\section*{The question}

After a chamber clean, an etcher is screened with $m=300$ trace features. Each feature is one number taken from one sensor trace, and a test against reference wafers turns it into a p-value. A feature is called healthy if the clean left its distribution unchanged, and faulty otherwise. The Benjamini--Hochberg screen runs at $q=0.05$. Its false discovery rate depends on the fault, the feature list and the setting $q$. If one of these changes, in which direction does the rate move, and by how much?

\textbf{Conventions.} Let $p_{(1)}\le\dots\le p_{(m)}$ be the ordered p-values and let $\beta=q/m$ with $0<q<1$. The screen finds the largest $k$ with $p_{(k)}\le k\beta$ and rejects the $k$ smallest p-values; if there is no such $k$, it rejects nothing. Let $R$ be the number of rejections and $V$ the number of healthy features among them. The false discovery proportion is $V/\max(R,1)$, and the false discovery rate (FDR) is its expectation.

\textbf{Premises.} There are $m_0$ healthy features. Their p-values are independent, uniform on $[0,1]$, and jointly independent of the faulty p-values. The faulty p-values may have any joint distribution.

\section*{The result behind every prediction}

Take a healthy feature $i$ and replace its p-value by 0. Let $R_i\ge 1$ be the number of rejections after this replacement. Then
\begin{equation}
\text{feature } i \text{ is rejected}\iff p_i\le R_i\beta ,\qquad\text{and in that case } R=R_i .
\label{eq:loo}
\end{equation}
To see this, note first that lowering one p-value cannot lower the number of rejections, so $R_i\ge R$. If feature $i$ is rejected, then $p_i\le R\beta\le R_i\beta$. Conversely, let $p_i\le R_i\beta$. The number of p-values at or below $R_i\beta$ is then the same with $p_i$ as with 0, so the index $R_i$ also qualifies in the original list. This gives $R\ge R_i$, hence $R=R_i$, and feature $i$ is rejected.

The number $R_i$ depends on the other p-values, not on $p_i$. With those others held fixed, $p_i$ is still uniform, and $R_i\beta\le q<1$. Therefore
\begin{equation}
E\!\left[\frac{\mathbf 1\{p_i\le R_i\beta\}}{R_i}\,\Big|\,\text{others}\right]=\frac{R_i\beta}{R_i}=\beta .
\label{eq:cancel}
\end{equation}
Summing over the healthy features gives
\begin{equation}
\mathrm{FDR}=m_0\beta=\frac{m_0\,q}{m}=q\left(1-\frac{m_1}{m}\right),\qquad m_1=m-m_0 .
\label{eq:fdr}
\end{equation}

The cancellation in (\ref{eq:cancel}) is the key to the predictions. A larger $R_i$ makes a false rejection more likely and, by the same factor, makes it count less in the proportion.

\section*{A model that also counts false alarms}

The FDR is a mean ratio. To see what happens behind it, take a model in which $s$ faulty features are visible, with p-value 0, and the other $m_1-s$ are silent, with p-value 1. Visible features are rejected whenever they are present; silent ones are not rejected, because every threshold is at most $q<1$. Hence $R=s+V$.

\textbf{Mean number of false rejections.} By (\ref{eq:loo}), a healthy feature is rejected with probability $\beta E[R_i]$. Setting its p-value to 0 turns it into one more visible feature and leaves $m_0-1$ healthy ones. Write $A(n,s)$ for $E[V]$ with $n$ healthy and $s$ visible features at fixed $\beta$. Then
\begin{equation}
A(n,s)=n\beta\left[s+1+A(n-1,s+1)\right],\qquad A(0,s)=0 ,
\end{equation}
and repeated insertion gives
\begin{equation}
E[V]=A(m_0,s)=\sum_{i=1}^{m_0} m_0(m_0-1)\cdots(m_0-i+1)\,\beta^i\,(s+i).
\label{eq:mean}
\end{equation}
Put $x=m_0\beta$, which is the FDR. The first term of the sum is a lower bound. Replacing each product by $m_0^i$ and extending the sum to infinity gives an upper bound:
\begin{equation}
x(s+1)\le E[V]\le \frac{s\,x}{1-x}+\frac{x}{(1-x)^2}.
\label{eq:bounds}
\end{equation}

\textbf{Distribution of $V$.} First consider $r$ independent uniform values with order statistics $u_1<\dots<u_r$. Let $Q_r(y)$ be the probability that all of them lie below $y$ and that $u_i>a+ib$ for every $i$, where $a,b\ge0$ and $a+rb\le y\le 1$. Integrating over the largest value gives $Q_r(y)=\int_{a+rb}^{y} r\,Q_{r-1}(u)\,du$ with $Q_0=1$. The solution is
\begin{equation}
Q_r(y)=(y-a-rb)(y-a)^{r-1},
\label{eq:line}
\end{equation}
since this expression vanishes at $y=a+rb$ and its derivative is $r(y-a-(r-1)b)(y-a)^{r-2}=rQ_{r-1}(y)$.

Now $V=j$ means that $j$ healthy p-values lie at or below $t_j=(s+j)\beta$, and that the remaining $m_0-j$, in increasing order, satisfy $u_i>t_j+i\beta$. Equation (\ref{eq:line}) with $a=t_j$, $b=\beta$, $r=m_0-j$ and $y=1$ yields
\begin{equation}
\Pr(V=j)=\binom{m_0}{j}\,t_j^{\,j}\,(1-t_j)^{m_0-j-1}\,\bigl[1-(s+m_0)\beta\bigr],
\label{eq:dist}
\end{equation}
where $t_j^{\,j}$ is read as 1 for $j=0$. The probability of at least one false rejection is
\begin{equation}
\Pr(V\ge1)=1-\bigl[1-(s+m_0)\beta\bigr](1-s\beta)^{m_0-1}.
\label{eq:any}
\end{equation}

\textbf{Baseline.} Assume that the clean has shifted $m_1=30$ features and that all of them are visible. Then $m_0=270$ and $\mathrm{FDR}=0.0450$. The bounds (\ref{eq:bounds}) place $E[V]$ between 1.3950 and 1.4630; the sum gives 1.4627. At least one false rejection occurs with probability 0.753. Each change below starts from this baseline.

\section*{Change 1: the fault becomes weaker}

\textbf{Reasoning.} The same features are faulty, but fewer of them show it. Neither $m_0$, $m$ nor $q$ moves, so the FDR must stay where it is. The mean number of false rejections must fall, because every term of (\ref{eq:mean}) grows with $s$: visible faults raise the threshold for everybody.

A screen with one healthy and one faulty feature shows the balance at work. Let $F$ be the distribution function of the faulty p-value. The healthy feature is rejected alone if its p-value is at most $q/2$ while the faulty one exceeds $q$; the proportion is then 1. Both are rejected if both p-values are at most $q$; the proportion is then $1/2$. Hence
\begin{equation}
\mathrm{FDR}=\frac q2\,[1-F(q)]+\frac12\,q\,F(q)=\frac q2 .
\end{equation}
The strength of the fault enters through $F(q)$ and drops out.

\textbf{Calculation.} Let the number of visible features fall from 30 to 10. Summing the proportion $j/(s+j)$ over the distribution (\ref{eq:dist}) gives an FDR of 0.0450, as before. The mean number of false rejections falls from 1.46 to 0.520, and the probability of at least one falls from 0.753 to 0.391.

In the extreme case $s=0$ the fault is silent. Every rejection is then false, so the proportion is 1 whenever the screen rejects anything. Equation (\ref{eq:any}) reduces to $\Pr(V\ge1)=m_0\beta=0.0450$, which again equals the FDR. The same FDR can therefore describe a list made up mostly of true faults or a rare list made up entirely of false ones.

The probability of at least one false rejection is compared with the FDR as the number $s$ of visible features varies, with $m=300$, $m_1=30$ and $q=0.05$ held fixed. The two coincide at $s=0$; as more faults become visible, the probability climbs to 0.753 at $s=m_1$, while the FDR stays at 0.0450.

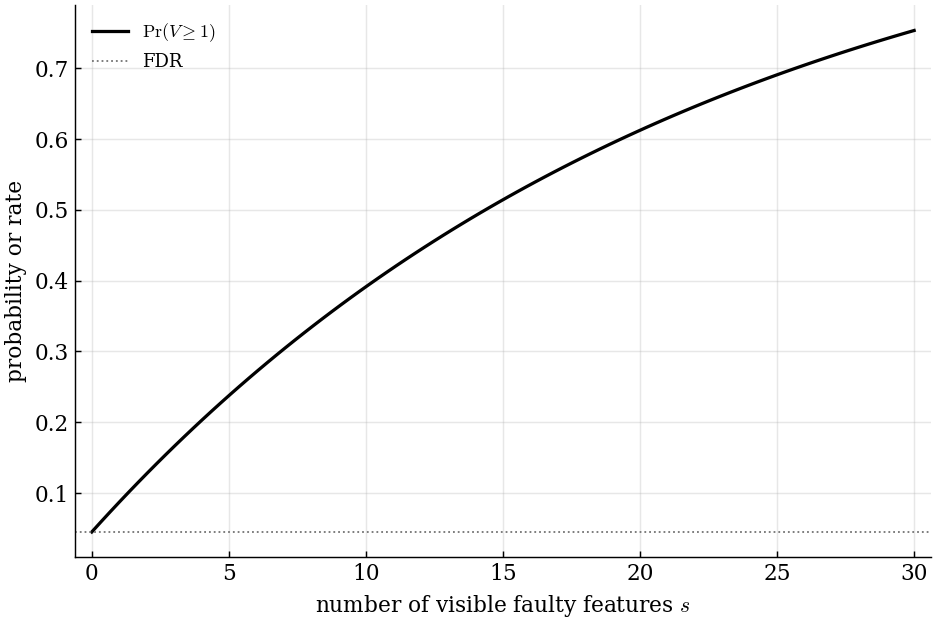

\section*{Change 2: the fault spreads to more features}

\textbf{Reasoning.} Now the clean shifts 90 features, all visible, while $m$ stays fixed. Fewer healthy features remain, so the FDR falls. From (\ref{eq:fdr}),
\begin{equation}
\Delta\,\mathrm{FDR}=-\,q\,\frac{\Delta m_1}{m}.
\end{equation}
The mean number of false rejections responds to two opposing factors. The factor $m_0$ shrinks, while $s+1$ grows. The lower bound in (\ref{eq:bounds}) changes by the factor 2.28, which predicts a rise.

\textbf{Calculation.} The FDR changes by $-0.0100$, from 0.0450 to 0.0350. The mean number of false rejections rises from 1.46 to 3.30, by a factor of 2.26. An engineer who inspects every rejected feature thus meets more false alarms on average, although their expected share of the list is lower.

\section*{Change 3: the setting $q$ is doubled}

\textbf{Reasoning.} The FDR is proportional to $q$, so it doubles. In (\ref{eq:mean}) the $i$-th term is proportional to $q^i$. The first term doubles and every later term grows by more than a factor of 2, so the mean number of false rejections more than doubles.

\textbf{Calculation.} With $q$ raised from 0.05 to 0.1, the FDR rises from 0.0450 to 0.0900. The mean number of false rejections rises from 1.46 to 3.07, by a factor of 2.10.

\section*{Change 4: healthy features are added to the list}

\textbf{Reasoning.} Suppose 300 further features join the screen, all healthy and satisfying the premises. The healthy share $m_0/m$ moves towards 1, so the FDR rises, but it stays below $q$ because the faulty features remain on the list. The size of the rise is limited by the starting share: from a share $m_0/m$, the largest possible factor is $m/m_0$.

The mean number of false rejections also rises. Each term of (\ref{eq:mean}) contains factors $(m_0-l)q/m$ with $0\le l<m_0$, and adding the same number to $m_0$ and to $m$ increases each such fraction. At the same time the threshold $kq/m$ for a given number $k$ of rejections drops. A faulty feature with a fixed, moderately small p-value then needs more company on the list in order to be rejected.

\textbf{Calculation.} The FDR rises from 0.0450 to 0.0475, by a factor of 1.06; the limit just derived is 1.11. The mean number of false rejections rises from 1.46 to 1.55. The threshold at given $k$ is multiplied by 0.500.

\section*{Change 5: healthy features are copies of one another}

\textbf{Reasoning.} This change breaks a premise. Let the healthy features come in groups of $g=10$ exact copies, with independent groups, as when one trace is stored under several names. The result (\ref{eq:fdr}) cannot be applied directly, but its proof can be repeated with a whole group set to 0. Let $R_G$ be the resulting number of rejections. The group is rejected exactly when its common p-value is at most $R_G\beta$, and it then adds $g/R_G$ to the proportion. Its expected contribution is $g\beta$. With $m_0/g$ groups,
\begin{equation}
\mathrm{FDR}=\frac{m_0}{g}\,g\beta=m_0\beta .
\end{equation}
The FDR does not move. The scatter does: false rejections now arrive in blocks. The baseline has $(s+m_0)\beta=q$. Using (\ref{eq:line}) with steps $g\beta$ instead of $\beta$, the probability of at least one false rejection becomes
\begin{equation}
\Pr(V\ge1)=1-(1-q)(1-s\beta)^{m_0/g-1},
\end{equation}
which is lower than before because the exponent is smaller. The mean number of false rejections is $m_0\beta E[R_G]\ge m_0\beta(s+g)=1.80$. This exceeds the upper bound 1.46 of the baseline, so the mean must rise.

\textbf{Calculation.} The probability of at least one false rejection falls from 0.753 to 0.166, while the mean number rises from 1.46 to 1.90. The proportion is 0 when $V=0$, so its mean over the screens that contain a false rejection is $\mathrm{FDR}/\Pr(V\ge1)$. This mean rises from 0.0597 to 0.271. Screens with at least one false rejection become rarer, and their lists become worse on average.

\section*{The responses side by side}

\begin{center}
\begin{tabular}{lccc}
\hline
Case & FDR & $E[V]$ & $\Pr(V\ge1)$\\
\hline
Baseline & 0.0450 & 1.46 & 0.753\\
1. Fewer visible faults & 0.0450 & 0.520 & 0.391\\
1. Silent fault & 0.0450 & 0.0493 & 0.0450\\
2. More faulty features & 0.0350 & 3.30 & 0.960\\
3. Doubled $q$ & 0.0900 & 3.07 & 0.940\\
4. Longer healthy list & 0.0475 & 1.55 & 0.771\\
5. Copied healthy features & 0.0450 & 1.90 & 0.166\\
\hline
\end{tabular}
\end{center}

\section*{The question turned round}

Suppose the fault has spread as in Change 2, and the setting is to be adjusted so that the FDR returns to its baseline value.

\textbf{Reasoning.} The spread lowered the FDR, so $q$ may be raised. Keeping $m_0q/m$ fixed requires
\begin{equation}
q'=q\,\frac{m_0}{m_0'} ,
\end{equation}
where $m_0'$ is the new number of healthy features. Both the spread and the larger setting raise the mean number of false rejections, so it will end above its value in Change 2.

\textbf{Calculation.} With $m_0'=210$, the setting becomes $q'=0.0643$ and the FDR returns to 0.0450. The mean number of false rejections goes from 3.30 to 4.29, compared with 1.46 at the baseline. Equal FDR fixes the expected false share of the rejected list; the expected number of false alarms also depends on how many faults the list contains.